Dear colleague,

Let $C_{\mathrm{Si}}$ and $C_{\mathrm{ox}}$ be the boron concentrations on the two sides of the moving Si/SiO$_2$ interface, $m_{\mathrm{eff}}=C_{\mathrm{Si}}/C_{\mathrm{ox}}$ their ratio, and $m$ its equilibrium value. With $\beta=1/(k_{\mathrm B}T)$ and dilute boron, the enthalpy $H$ of transfer from oxide to silicon obeys $H=-d\ln m/d\beta$.

The oxide thickens at rate $v$ and consumes a silicon thickness $a$ per unit oxide thickness. The exchange velocity is $r$, and $v/r$ varies as $e^{-E\beta}$. All numbers below belong to a model of boron in slow dry oxidation at 900\,$^\circ$C, with $m=0.3$ given and these values assumed: $a=0.44$, $v=0.005$\,nm/s, $r=0.05$\,nm/s, $H=0.3$\,eV, $E=1.0$\,eV.

\textbf{Wrong attempt: its answer is false.} The model supplies the synthetic readings $m_{\mathrm{eff}}=0.383$ and $-d\ln m_{\mathrm{eff}}/d\beta=0.433$\,eV. Treat the interface as equilibrated:
\begin{equation}
m_{\mathrm{eff}}=m. \tag{1}
\end{equation}
The slope then gives
\begin{equation}
H=-\frac{d\ln m_{\mathrm{eff}}}{d\beta}=0.433\ \mathrm{eV}\quad\text{(wrong)}. \tag{2}
\end{equation}

\textbf{Symptom.} Halve $v$ at the same temperature, with $m$ and $r$ unchanged. The model ratio drops from 0.383 to 0.342. An equilibrium constant at fixed temperature does not depend on $v$.

\textbf{Faulty line.} Equation (1) makes the exchange flux vanish. Incorporation alone would then supply $avC_{\mathrm{Si}}=am\,vC_{\mathrm{ox}}$, whereas the new oxide takes up $vC_{\mathrm{ox}}$. Since $am=0.132$ differs from 1, the balance fails for every $v>0$.

\textbf{Mended derivation.} Count fluxes relative to the interface, positive towards the oxide. Boron neither diffuses in the oxide nor accumulates at the interface. Incorporation plus kinetic exchange therefore fills the new oxide:
\begin{equation}
vC_{\mathrm{ox}}=avC_{\mathrm{Si}}+r\,(C_{\mathrm{Si}}-mC_{\mathrm{ox}}). \tag{3}
\end{equation}
Collecting terms, with $u=v/r$,
\begin{equation}
m_{\mathrm{eff}}=\frac{v+rm}{av+r}=\frac{u+m}{1+au}. \tag{4}
\end{equation}
The ratio tends to $m$ for $u\to0$ and to $1/a$ for $u\to\infty$. In the second limit $C_{\mathrm{ox}}=aC_{\mathrm{Si}}$: the boron is diluted by the volume expansion, without redistribution.

For constant $a$, use $du/d\beta=-Eu$ and $dm/d\beta=-Hm$ in the logarithm of (4):
\begin{equation}
-\frac{d\ln m_{\mathrm{eff}}}{d\beta}
=\frac{mH}{u+m}+\frac{u(1-am)E}{(u+m)(1+au)}. \tag{5}
\end{equation}
The fitted slope thus mixes $H$ with the activation energy $E$ of $v/r$.

\textbf{Size of the error.} Here $u=0.100$. The ratio exceeds $m$ by 27.7\%. The false enthalpy exceeds the assumed $H$ by 0.133\,eV, or 44.3\%.

The plot below shows the slope (5) and its two terms against $u$, with $m=0.3$, $a=0.44$, $H=0.3$\,eV and $E=1.0$\,eV held fixed. The full slope approaches $H$ only at small $u$; it then rises through a maximum and falls below $H$ at large $u$, so the false enthalpy can err in either direction.

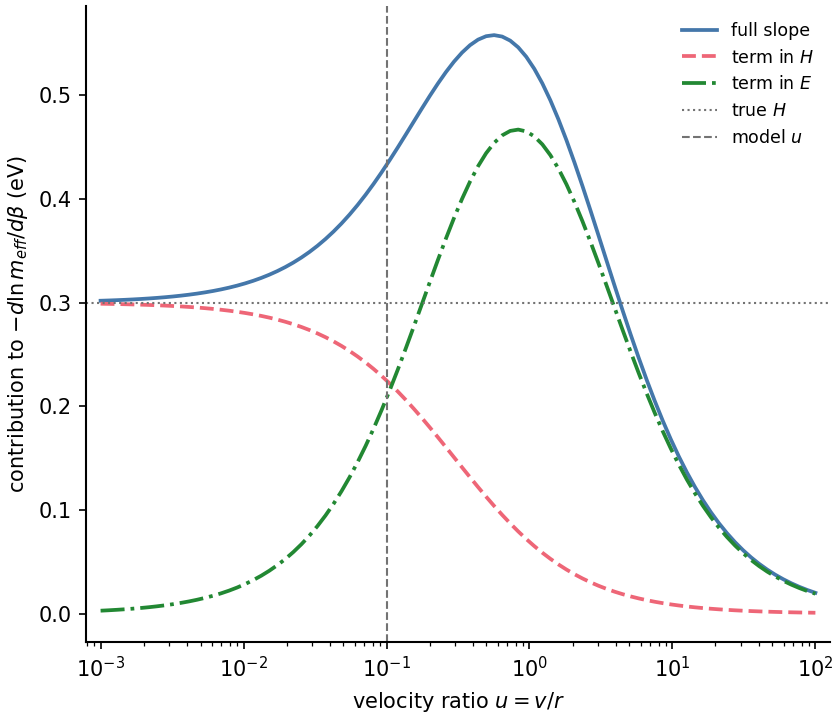

To recover $m$ from your data, rearrange (4):
\begin{equation}
m_{\mathrm{eff}}=m+\frac{1}{r}\,v\,(1-a\,m_{\mathrm{eff}}). \tag{6}
\end{equation}
At each temperature, vary $v$ with $m$ and $r$ fixed, and plot $m_{\mathrm{eff}}$ against $v(1-a\,m_{\mathrm{eff}})$. The intercept is $m$; the two model ratios above return 0.300. The slope of $\ln m$, taken from these intercepts, against $\beta$ is $-H$.